# Apparent Schottky barrier of a contact with uneven vacancy density

A resistive memory cell of the Pt/TiO$_2$ kind is modelled here as a metal–oxide contact whose vacancy density, and with it the Schottky barrier, varies along the interface. If the barrier heights are Gaussian with mean $\phi_0$ and standard deviation $s$, then

$$
\boxed{\;\phi_\mathrm{ap}=\phi_0-\frac{s^2}{2kT},\qquad \phi_\mathrm{R}=\phi_0-\frac{s^2}{kT}\;}
$$

Here $\phi_\mathrm{ap}$ is the barrier computed from the zero-bias current scale at one temperature, and $\phi_\mathrm{R}$ is the barrier computed from the local slope of a Richardson plot.

## Model and conventions

All barriers, $s$ and $kT$ are energies in the same unit. We write $\beta=1/(kT)$, use natural logarithms, and count forward bias $V$ as positive. The elementary charge is $q>0$.

The interface consists of many patches in parallel. Each patch sees the same voltage, and its barrier is unaffected by its neighbours. A patch with barrier $\phi$ carries the thermionic current density

$$
J(\phi,V)=A\,T^2e^{-\beta\phi}\left(e^{qV/kT}-1\right).
$$

The Richardson constant $A$ is the same for all patches and independent of temperature. The barriers do not depend on bias, and $\phi_0$ and $s$ do not depend on temperature.

Parallel currents add, so the current density of the whole contact is the area-weighted mean of $J(\phi,V)$:

$$
J(V)=J_s\left(e^{qV/kT}-1\right),\qquad J_s=A\,T^2 Z(\beta),\qquad Z(\beta)=\left\langle e^{-\beta\phi}\right\rangle .
$$

The angle brackets denote the mean over area. The conductance per area at zero bias is $G_0=qJ_s/(kT)$, so a measurement of $G_0$ gives $J_s$.

Two barriers can now be defined.

1. **Apparent barrier.** Set $J_s=A\,T^2e^{-\beta\phi_\mathrm{ap}}$, as if the contact were uniform. Then $\phi_\mathrm{ap}=-\ln Z/\beta$.
2. **Richardson barrier.** Plot $\ln(J_s/T^2)$ against $1/T$ and multiply the local slope by $-k$. Since $1/T=k\beta$, this gives $\phi_\mathrm{R}=-\,d\ln Z/d\beta$.

Inserting $\ln Z=-\beta\phi_\mathrm{ap}$ into the second definition gives

$$
\phi_\mathrm{R}=\frac{d(\beta\phi_\mathrm{ap})}{d\beta}=\phi_\mathrm{ap}+\beta\frac{d\phi_\mathrm{ap}}{d\beta}.
$$

The two barriers therefore differ whenever $\phi_\mathrm{ap}$ depends on temperature. What remains is to find $Z(\beta)$.

## Route 1: integrate over the barrier heights

Take the fraction of area per unit barrier energy to be

$$
P(\phi)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(\phi-\phi_0)^2}{2s^2}\right],\qquad -\infty<\phi<\infty .
$$

The mean Boltzmann factor is $Z=\int P(\phi)e^{-\beta\phi}\,d\phi$. Completing the square in the exponent gives

$$
-\frac{(\phi-\phi_0)^2}{2s^2}-\beta\phi
=-\frac{(\phi-\phi_0+\beta s^2)^2}{2s^2}-\beta\phi_0+\frac{\beta^2s^2}{2}.
$$

The last two terms do not contain $\phi$ and come out of the integral. What is left is a normalised Gaussian centred at $\phi_0-\beta s^2$, whose integral is 1. Hence

$$
Z(\beta)=\exp\left(-\beta\phi_0+\frac{\beta^2s^2}{2}\right).
$$

The two definitions then give

$$
\phi_\mathrm{ap}=-\frac{\ln Z}{\beta}=\phi_0-\frac{\beta s^2}{2},\qquad
\phi_\mathrm{R}=-\frac{d\ln Z}{d\beta}=\phi_0-\beta s^2 .
$$

The factor of two between the corrections arises because $\beta^2s^2/2$ is divided by $\beta$ in one case and differentiated in the other.

The completed square also shows where the current flows. The share of current per unit barrier energy is $P(\phi)e^{-\beta\phi}/Z$. This is a Gaussian with the original width $s$, shifted down to the mean $\phi_0-\beta s^2$. Thus $\phi_\mathrm{R}$ is the current-weighted mean barrier.

## Route 2: count vacancies in each patch

This route starts from a discrete model of the vacancies and needs no Gaussian integral.

Divide the interface into patches of equal area, each with $n$ vacancy sites. A site is occupied with probability $p$, where $0<p<1$, independently of all other sites. Each vacancy lowers the barrier of its patch by the same energy $a>0$. If a patch holds $N$ vacancies, its barrier is

$$
\phi=\phi_0-a(N-np).
$$

The number $N$ has mean $np$ and variance $np(1-p)$. The barrier therefore has mean $\phi_0$ and variance $s^2=a^2np(1-p)$, so that

$$
a=\frac{s}{\sqrt{np(1-p)}} .
$$

For many independent patches, the law of large numbers turns the area mean into a mean over site occupations. An empty site contributes $-p$ to $N-np$, and an occupied site contributes $1-p$. With $u=\beta a$, independence of the sites makes the mean a product of $n$ equal factors:

$$
Z_n=e^{-\beta\phi_0}\,[g(u)]^n,\qquad g(u)=(1-p)e^{-pu}+p\,e^{(1-p)u}.
$$

**Apparent barrier.** At $u=0$ the site factor has $g=1$, $g'=0$ and $g''=p(1-p)$. Its logarithm begins as

$$
\ln g(u)=\frac{p(1-p)}{2}u^2+\frac{p(1-p)(1-2p)}{6}u^3+O(u^4).
$$

Now let $n\to\infty$ with $\phi_0$, $s$, $p$ and $\beta$ fixed. Then $u=\beta s/\sqrt{np(1-p)}$ tends to zero, and

$$
n\ln g(u)=\frac{\beta^2s^2}{2}+\frac{(1-2p)\,\beta^3s^3}{6\sqrt{np(1-p)}}+O\!\left(\frac1n\right)\longrightarrow\frac{\beta^2s^2}{2}.
$$

Therefore $-\ln Z_n/\beta\to\phi_0-\beta s^2/2$.

**Richardson barrier.** Differentiate $\ln Z_n$ before taking the limit. Since $du/d\beta=a$,

$$
-\frac{d\ln Z_n}{d\beta}=\phi_0-na\,\frac{g'(u)}{g(u)}
=\phi_0-na\,\frac{p(1-p)(e^u-1)}{1-p+p\,e^u}.
$$

As $u\to0$, the fraction divided by $u$ tends to $p(1-p)$. The subtracted term therefore tends to the limit of $na\,p(1-p)\,\beta a$, which equals $\beta s^2$ for every $n$. Hence $-d\ln Z_n/d\beta\to\phi_0-\beta s^2$.

**Why this is the Gaussian case.** By the de Moivre–Laplace theorem, $(N-np)/\sqrt{np(1-p)}$ converges in distribution to a standard normal variable. The barrier distribution thus converges to a Gaussian with mean $\phi_0$ and standard deviation $s$. The function $e^{-\beta\phi}$ is unbounded, so its mean needs one more condition: it suffices that $\langle e^{-2\beta\phi}\rangle$ stays bounded as $n$ grows. The limit found above, with $2\beta$ in place of $\beta$, is finite and supplies that condition. The limit of $Z_n$ is therefore the Gaussian mean itself.

## Numbers for a model contact

Take an assumed mean barrier of 0.9 eV and an assumed standard deviation of 0.08 eV. These parameters define the model contact; they are not data for Pt or TiO$_2$.

| $T$ (K) | $kT$ (meV) | $\phi_\mathrm{ap}$ (eV) | $\phi_\mathrm{R}$ (eV) |
|---:|---:|---:|---:|
| 275 | 23.7 | 0.765 | 0.630 |
| 300 | 25.9 | 0.776 | 0.652 |
| 330 | 28.4 | 0.787 | 0.675 |

Both barriers rise with temperature, although the barrier of every patch is fixed. On heating, the current-weighted mean moves back towards $\phi_0$.

The current is concentrated in the low-barrier tail of the area distribution, in a Gaussian of the same width centred at $\phi_\mathrm{R}$, and $\phi_\mathrm{ap}$ lies halfway between $\phi_\mathrm{R}$ and $\phi_0$. The curves show the shares of area and of current per unit barrier energy for the model contact at 300 K, with $\phi_0=$ 0.9 eV and $s=$ 0.08 eV.

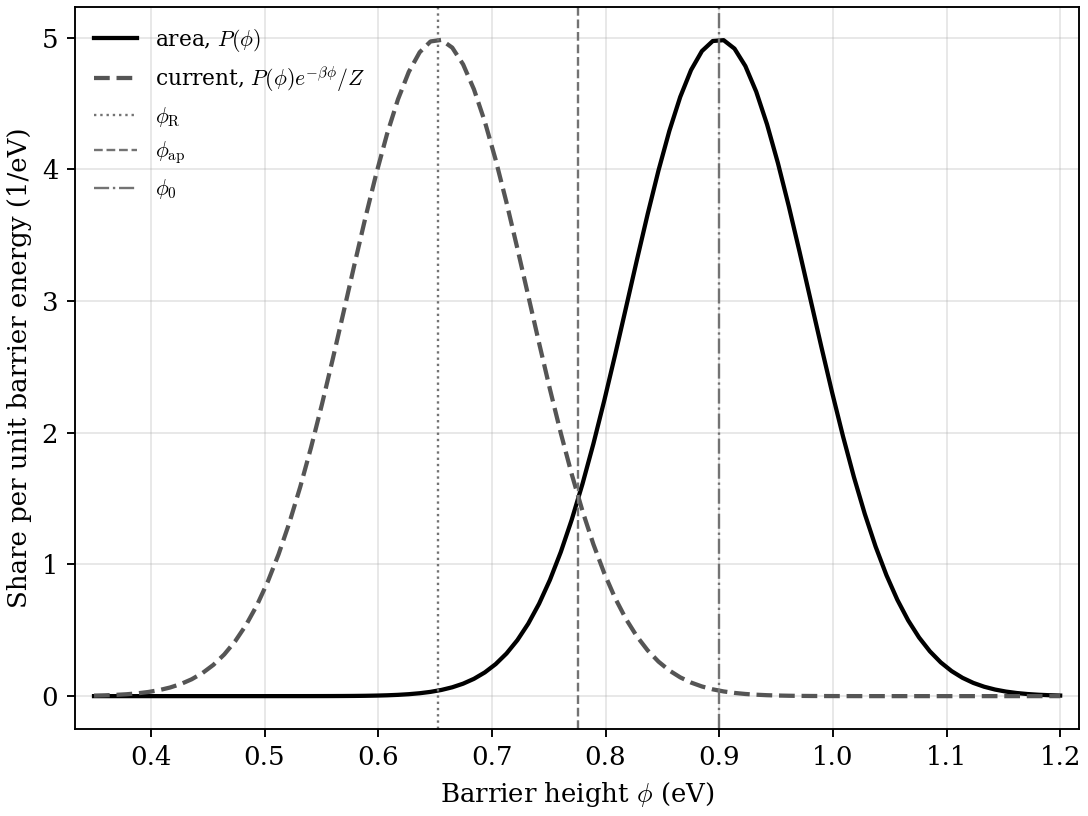

At 300 K the spread multiplies $J_s$ by $e^{\beta^2s^2/2}=$ 120, compared with a uniform contact of barrier $\phi_0$. Half of the current flows through patches with $\phi<\phi_\mathrm{R}$, because the current-weighted Gaussian is symmetric about $\phi_\mathrm{R}$. Those patches cover the area fraction

$$
\frac12\,\mathrm{erfc}\left(\frac{\beta s}{\sqrt2}\right),
$$

which is 9.86 × 10⁻⁴ here.

The discrete model shows what a finite number of sites does. With an assumed 400 sites per patch and an assumed occupation probability of 0.1, the full expression $\phi_0-n\ln g(u)/\beta$ gives 0.758 eV at 300 K. The Gaussian limit is 0.776 eV. The finite-$n$ value is lower, in agreement with the sign of the $u^3$ term for $p<1/2$.

## Reading a Richardson plot

**The plot is curved.** Inserting $Z$ gives

$$
\ln\frac{J_s}{T^2}=\ln A-\beta\phi_0+\frac{\beta^2s^2}{2}.
$$

This is a parabola in $1/T$, with positive curvature when $s>0$.

**A line through two temperatures.** For points at $\beta_1$ and $\beta_2$, the difference of the quadratic terms contains $\beta_1^2-\beta_2^2=(\beta_1-\beta_2)(\beta_1+\beta_2)$. The line therefore gives the barrier

$$
\phi_{12}=\phi_0-\frac{s^2(\beta_1+\beta_2)}{2}.
$$

This equals $\phi_\mathrm{R}$ at the midpoint in $1/T$, which is the temperature $2T_1T_2/(T_1+T_2)$. For 275 K and 330 K the midpoint temperature is 300 K, and the model contact gives $\phi_{12}=$ 0.652 eV.

**The intercept.** Extending the tangent at temperature $T$ to $1/T=0$ gives an apparent Richardson constant

$$
A_\mathrm{ap}=A\exp\left(-\frac{s^2}{2k^2T^2}\right).
$$

At 300 K the model contact has $A_\mathrm{ap}/A=$ 0.00833. A small intercept can thus come from the barrier spread with $A$ unchanged.

**Recovering the distribution.** If $A$ is known, $\phi_\mathrm{ap}$ and $\phi_\mathrm{R}$ at the same temperature determine both parameters:

$$
\phi_0=2\phi_\mathrm{ap}-\phi_\mathrm{R},\qquad s=\sqrt{2kT(\phi_\mathrm{ap}-\phi_\mathrm{R})}.
$$

For example, made-up readings of $\phi_\mathrm{ap}=$ 0.78 eV and $\phi_\mathrm{R}=$ 0.66 eV at 300 K give $\phi_0=$ 0.900 eV and $s=$ 78.8 meV.

## What each route assumes

**Both routes** use the conventions of the model section: parallel patches at the same voltage, independent barriers, one Richardson constant, and the thermionic law for every patch. They also take $\phi_0$ and $s$ as independent of temperature.

The last premise matters for the slope. Suppose instead that $\phi_0(T)=\phi_{00}-\gamma T$, with constant $\phi_{00}$, $\gamma$ and $s$. Then $-\beta\phi_0=-\beta\phi_{00}+\gamma/k$. The constant $\gamma/k$ changes the intercept but not the slope, so

$$
\phi_\mathrm{ap}=\phi_{00}-\gamma T-\frac{s^2}{2kT},\qquad
\phi_\mathrm{R}=\phi_{00}-\frac{s^2}{kT}.
$$

**Route 1** assumes the Gaussian area distribution from the start and asks for no microscopic origin. It extends the distribution and the thermionic law to all $\phi$, including negative values. The fraction of the calculated current that comes from $\phi<0$ is

$$
F=\frac12\,\mathrm{erfc}\left(\frac{\phi_0-\beta s^2}{\sqrt2\,s}\right).
$$

For the model contact at 300 K, $F=$ 1.7 × 10⁻¹⁶. The fraction grows on cooling and reaches one half at $T=s^2/(k\phi_0)$, where $\phi_\mathrm{R}=0$. For the model contact this temperature is 82.5 K.

**Route 2** assumes equal patches, independent site occupations, and an equal barrier shift for each vacancy. The Gaussian then follows from the limit $n\to\infty$ at fixed $s$, in which the shift per vacancy vanishes as $1/\sqrt n$. The limit is taken at fixed $\beta$, after the number of patches has been made large enough for the area mean to equal the probability mean. At finite $n$ the formula for $Z_n$ replaces the Gaussian one, and the leading change of the apparent barrier is

$$
-\frac{(1-2p)\,s^3}{6\,k^2T^2\sqrt{np(1-p)}} .
$$

This term vanishes for $p=1/2$. It lowers the apparent barrier for $p<1/2$ and raises it for $p>1/2$.